# Resmearing a physical electron temperature

## Problem

Electrons in a metal have a physical temperature $T$. A calculation on a finite mesh of wave vectors broadens their occupations further with a numerical kernel of width $\sigma$. Find the free energy that results, and find how its deviation from the free energy at $T$ depends on the order $N$ of a Methfessel–Paxton kernel. Apply the result to a phonon of a lead contact at 100 K.

**Premises and conventions**

1. The electrons are independent, and their band energies do not depend on the occupations. The density of states per atom, $D(\varepsilon)\ge 0$, counts both spins. It is bounded, vanishes below some lowest energy, and near the Fermi energy $E_F$ is positive and twice continuously differentiable.
2. The number of electrons per atom, $N_e$, is fixed. At zero broadening,
$$N_0(\mu)=\int_{-\infty}^{\mu}D(\varepsilon)\,d\varepsilon,\qquad \Omega_0(\mu)=\int_{-\infty}^{\mu}(\varepsilon-\mu)D(\varepsilon)\,d\varepsilon .$$
Hence $\Omega_0'=-N_0$ and $\Omega_0''=-D$. The Fermi energy obeys $N_0(E_F)=N_e$, and the ground-state band energy is $E_0=\Omega_0(E_F)+E_FN_e$.
3. A kernel $K(t)$ is even, has unit integral and decays at least exponentially. It defines
$$f_K(\varepsilon-\mu)=\int_{\varepsilon-\mu}^{\infty}K(t)\,dt,\qquad \Omega_K(\mu)=\int_{-\infty}^{\infty}K(t)\,\Omega_0(\mu+t)\,dt .$$
The free energy is $F_K=\Omega_K(\mu_K)+\mu_KN_e$, where $\mu_K$ solves $-\Omega_K'(\mu_K)=N_e$. For small widths the solution near $E_F$ is taken.
4. Fourier transforms are $\hat K(s)=\int K(t)e^{ist}dt$. Cumulants $c_j$ are defined by $\ln\hat K(s)=\sum_j c_j(is)^j/j!$ near $s=0$.

## Solution

### (a) The Fermi–Dirac kernel

Interchanging the integrals over $t$ and $\varepsilon$ gives the number of electrons,
$$-\Omega_K'(\mu)=\int K(t)N_0(\mu+t)\,dt=\int D(\varepsilon)f_K(\varepsilon-\mu)\,d\varepsilon ,$$
so the condition on $\mu_K$ is conservation of electrons. The same interchange, followed by integration by parts, gives
$$\Omega_K(\mu)=-\int D(\varepsilon)\left[\int_{\varepsilon-\mu}^{\infty}f_K(y)\,dy\right]d\varepsilon .$$

For the physical temperature take
$$g_T(t)=\frac{1}{4kT\cosh^2(t/2kT)} .$$
Its occupation is $f_T(y)=1/(e^{y/kT}+1)$, and the inner integral is $kT\ln(1+e^{-(\varepsilon-\mu)/kT})$. Therefore $\Omega_K$ is the grand potential of independent fermions, and $F_K$ is their Helmholtz free energy $F_T$.

For the transform, substitute $r=1/(1+e^{-t/kT})$. Then $g_T\,dt=dr$ and $e^{t/kT}=r/(1-r)$. With $z=skT$,
$$\hat g_T(s)=\int_0^1 r^{iz}(1-r)^{-iz}dr=\Gamma(1+iz)\Gamma(1-iz)=\frac{\pi z}{\sinh \pi z}.$$
The second equality is the beta integral, and the third is the reflection formula. Since
$$\frac{\pi z}{\sinh\pi z}=1-\frac{\pi^2z^2}{6}+O(z^4),$$
comparison with $1-c_2s^2/2$ gives $c_2[g_T]=\pi^2(kT)^2/3$.

### (b) The Methfessel–Paxton kernel

With physicists' Hermite polynomials, the kernel of order $N$ is $k_\sigma(t)=m_N(t/\sigma)/\sigma$, where
$$m_N(x)=\sum_{n=0}^{N}\frac{(-1)^n}{n!\,4^n\sqrt\pi}\,H_{2n}(x)\,e^{-x^2}.$$
Order 0 is the Gaussian $e^{-x^2}/\sqrt\pi$.

Rodrigues' formula gives $H_{2n}(x)e^{-x^2}=d^{2n}e^{-x^2}/dx^{2n}$. Integrating by parts $2n$ times turns the derivatives into the factor $(-iq)^{2n}=(-1)^nq^{2n}$. The Gaussian itself transforms into $\sqrt\pi\,e^{-q^2/4}$. The signs cancel, and
$$\hat m_N(q)=e^{-v}\sum_{n=0}^{N}\frac{v^n}{n!},\qquad v=\frac{q^2}{4}.$$
The sum is $e^v$ without its terms beyond order $N$, so
$$\hat m_N(q)=1-\frac{v^{N+1}}{(N+1)!}+O(v^{N+2}).$$

Let $M_j=\int x^jm_N(x)\,dx$. Comparison with $\hat m_N(q)=\sum_j M_j(iq)^j/j!$ yields
$$M_0=1,\qquad M_j=0\ \ (1\le j\le 2N+1),\qquad M_{2N+2}=\frac{(-1)^N(2N+2)!}{4^{N+1}(N+1)!}.$$
In particular, $M_2=1/2$ for $N=0$, and $M_2=0$ for $N\ge1$.

### (c) Convolution adds the cumulants

Resmearing replaces the physical occupation by
$$f_{T,\sigma}(y)=\int k_\sigma(t)\,f_T(y-t)\,dt .$$
Differentiation with respect to $y$ shows that its kernel is the convolution $K=g_T*k_\sigma$. The convolution theorem gives
$$\hat K(s)=\hat g_T(s)\,\hat m_N(\sigma s),\qquad \ln\hat K(s)=\ln\hat g_T(s)+\ln\hat m_N(\sigma s).$$
The logarithms exist near $s=0$ because both transforms equal 1 there. Equal powers of $s$ add, hence so do the cumulants. Both kernels have zero mean, so their second cumulants are their second moments:
$$c_2=\frac{\pi^2(kT)^2}{3}+M_2\sigma^2 .$$

### (d) Free energy to second order in the widths

Let $kT$ and $\sigma$ be proportional to a common scale $\eta$, and let $\eta\to0$. Near $E_F$ the function $\Omega_0$ has four continuous derivatives. Farther away it grows at most quadratically, while $K$ decays exponentially on the scale $\eta$. The distant region therefore contributes less than any power of $\eta$. Taylor expansion under the integral, with the odd moments zero, gives
$$\Omega_K(\mu)=\Omega_0(\mu)-\frac{c_2}{2}D(\mu)+O(\eta^4).$$

The chemical potential moves as well. The same expansion of the electron number gives $-\Omega_K'(\mu)=N_0(\mu)+O(\eta^2)$. Because $D(E_F)>0$, it follows that $\mu_K-E_F=O(\eta^2)$.

Now consider $\Phi(\mu)=\Omega_K(\mu)+\mu N_e$. Electron conservation is the condition $\Phi'(\mu_K)=0$. Its second derivative, $-\int K(t)D(\mu+t)\,dt$, is bounded as $\eta\to0$. Taylor's theorem about $\mu_K$ then gives
$$\Phi(E_F)-\Phi(\mu_K)=O\big((\mu_K-E_F)^2\big)=O(\eta^4).$$
The free energy may thus be evaluated at $E_F$ to this order:
$$\boxed{F_{T,\sigma}=E_0-\frac{D(E_F)}{2}\left[\frac{\pi^2(kT)^2}{3}+M_2\sigma^2\right]+O(\eta^4)}$$

For $N=0$ the bracket equals that of a Fermi–Dirac distribution without numerical smearing at the temperature
$$T_{\rm eff}=\sqrt{T^2+\frac{3\sigma^2}{2\pi^2k^2}} .$$
For $N\ge1$ the bracket contains the physical temperature alone.

### (e) Deviation from $F_T$ at fixed temperature

Now keep $T>0$ fixed and let $\sigma\to0$. Define the thermally broadened density of states
$$D_T(\mu)=\int g_T(t)D(\mu+t)\,dt .$$
All its derivatives exist and are bounded, because they can be moved onto $g_T$ and $D$ is bounded. With $\Omega_T$ the grand potential for the kernel $g_T$, $\Omega_T''=-D_T$.

Doing the thermal convolution first gives
$$\Omega_{T,\sigma}(\mu)=\int m_N(x)\,\Omega_T(\mu+\sigma x)\,dx .$$
Expand $\Omega_T$ in powers of $\sigma x$. By part (b), the moments of orders 1 to $2N+1$ vanish, as does the odd moment of order $2N+3$. The remainder is bounded by a constant times $\sigma^{2N+4}$. Thus
$$\Omega_{T,\sigma}-\Omega_T=-\frac{M_{2N+2}\,\sigma^{2N+2}}{(2N+2)!}\,D_T^{(2N)}(\mu)+O(\sigma^{2N+4}).$$

The electron number at given $\mu$ changes by $O(\sigma^{2N+2})$. Let $\mu_T$ be the chemical potential without numerical smearing. Since $g_T>0$, also $D_T(\mu_T)>0$, and the chemical potential shifts by $O(\sigma^{2N+2})$. By the stationarity used in part (d), this shift changes the free energy by $O(\sigma^{4N+4})$, which is contained in $O(\sigma^{2N+4})$ for every $N\ge0$. Inserting $M_{2N+2}$ gives
$$\boxed{F_{T,\sigma}-F_T=-\frac{(-1)^N}{(N+1)!}\left(\frac{\sigma^2}{4}\right)^{N+1}D_T^{(2N)}(\mu_T)+O(\sigma^{2N+4})}$$
An order-$N$ kernel therefore reproduces all terms of $F_T$ below order $\sigma^{2N+2}$, and its deviation begins at that order unless $D_T^{(2N)}(\mu_T)$ vanishes.

### (f) Illustration: a phonon of a lead contact at 100 K

**Model.** One atom of mass 207.2 amu moves along a coordinate $u$. The electrons stay at $T=$ 100 K, and the force constant is $C=\partial^2F/\partial u^2$ at $u=0$. The density of states is assumed to be
$$D(E_F+t;u)=D_0\left[1+\frac{u^2}{\ell^2}\cos\frac{t}{W}\right],\qquad |u|<\ell,$$
with assumed parameters $D_0=$ 0.5 eV$^{-1}$ per atom, $\ell=$ 1 Å and $W=$ 0.5 eV. The numerical width is set to $\sigma=$ 0.2 eV.

The model continues this form to all energies. The difference $F-E_0$ remains finite, as the following expression shows. Since $D$ is even about $E_F$, electrons gained above $E_F$ balance those lost below it, and $\mu_K=E_F$ for every even kernel. Integrating $\Omega_0''=-D$ twice from $E_F$, and dropping the term linear in $t$ because $K$ is even, gives
$$F-E_0=-D_0\int K(t)\left[\frac{t^2}{2}+\frac{u^2W^2}{\ell^2}\left(1-\cos\frac tW\right)\right]dt .$$
The integral of $K(t)\cos(t/W)$ is $\hat K(1/W)$. With $C_0=\partial^2E_0/\partial u^2$ at $u=0$,
$$C_{T,\sigma}=C_0-\frac{2D_0W^2}{\ell^2}\left[1-\hat g_T(1/W)\,\hat m_N(\sigma/W)\right].$$

**Physical effect.** Without numerical smearing $\hat m_N$ is replaced by 1, and the temperature changes the force constant by
$$C_T-C_0=-\frac{2D_0W^2}{\ell^2}\left[1-\hat g_T(1/W)\right],$$
which is −1.22 × 10⁻⁴ eV/Å$^2$.

**Numerical error.** Subtracting $C_T$ gives
$$\delta C=C_{T,\sigma}-C_T=-\frac{2D_0W^2}{\ell^2}\,\hat g_T(1/W)\left[1-\hat m_N(\sigma/W)\right].$$
Its leading term, from part (b), is
$$\delta C_{\rm lead}=-\frac{2D_0W^2}{\ell^2}\,\frac{\hat g_T(1/W)}{(N+1)!}\left(\frac{\sigma}{2W}\right)^{2N+2}.$$
The boxed result of part (e) gives the same term, since $2N$ energy derivatives of the cosine at $E_F$ produce $(-1)^NW^{-2N}$.

**Phonon energy.** The model assigns the mode the energy $\hbar\omega=k\theta_D$ at the physical temperature, with the compiled Debye temperature of lead $\theta_D=$ 105 K (listed by Wikipedia). This gives $\hbar\omega=$ 9.05 meV and $C_T=m\omega^2=$ 4.06 eV/Å$^2$, where $m$ is the atomic mass. Differentiating $C=m\omega^2$ gives, to first order in $\delta C$,
$$\hbar\,\delta\omega=\frac{\hbar\omega}{2}\,\frac{\delta C}{C_T}.$$

| Order $N$ | $\delta C$ (eV/Å$^2$) | $\delta C_{\rm lead}$ (eV/Å$^2$) | $\delta C/(C_T-C_0)$ | $\hbar\,\delta\omega$ (meV) |
|---|---|---|---|---|
| 0 | −0.00980 | −0.0100 | 80.2 | −0.0109 |
| 1 | −1.95 × 10⁻⁴ | −2.00 × 10⁻⁴ | 1.59 | −2.17 × 10⁻⁴ |
| 2 | −2.59 × 10⁻⁶ | −2.67 × 10⁻⁶ | 0.0212 | −2.88 × 10⁻⁶ |

To second order in the widths, the Gaussian kernel acts as an electron temperature of $T_{\rm eff}=$ 910 K instead of 100 K. In this model the errors of orders 0 and 1 exceed the physical thermal change of the force constant. At order 2 the error is less than a tenth of that change, so the effect of the physical temperature is resolved at the chosen $\sigma$.

The comparison of the numerical error with the physical thermal change in part (f) is extended here to other widths: the ratio $\delta C/(C_T-C_0)$ is plotted against $\sigma$ for orders 0, 1 and 2, with $T=$ 100 K and $W=$ 0.5 eV held fixed. The curves steepen with increasing order, and each higher order reaches the line of equal error and thermal change at a larger width. At the chosen $\sigma=$ 0.2 eV only the curve for order 2 lies below this line.

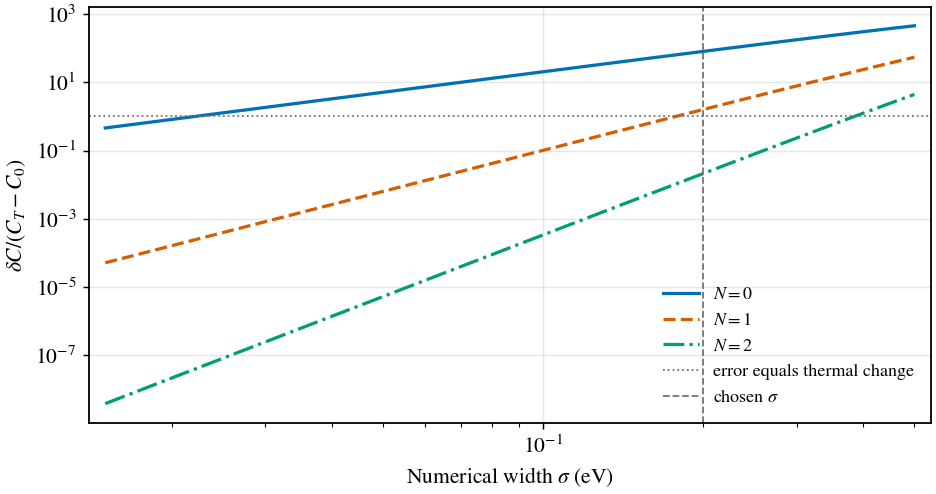

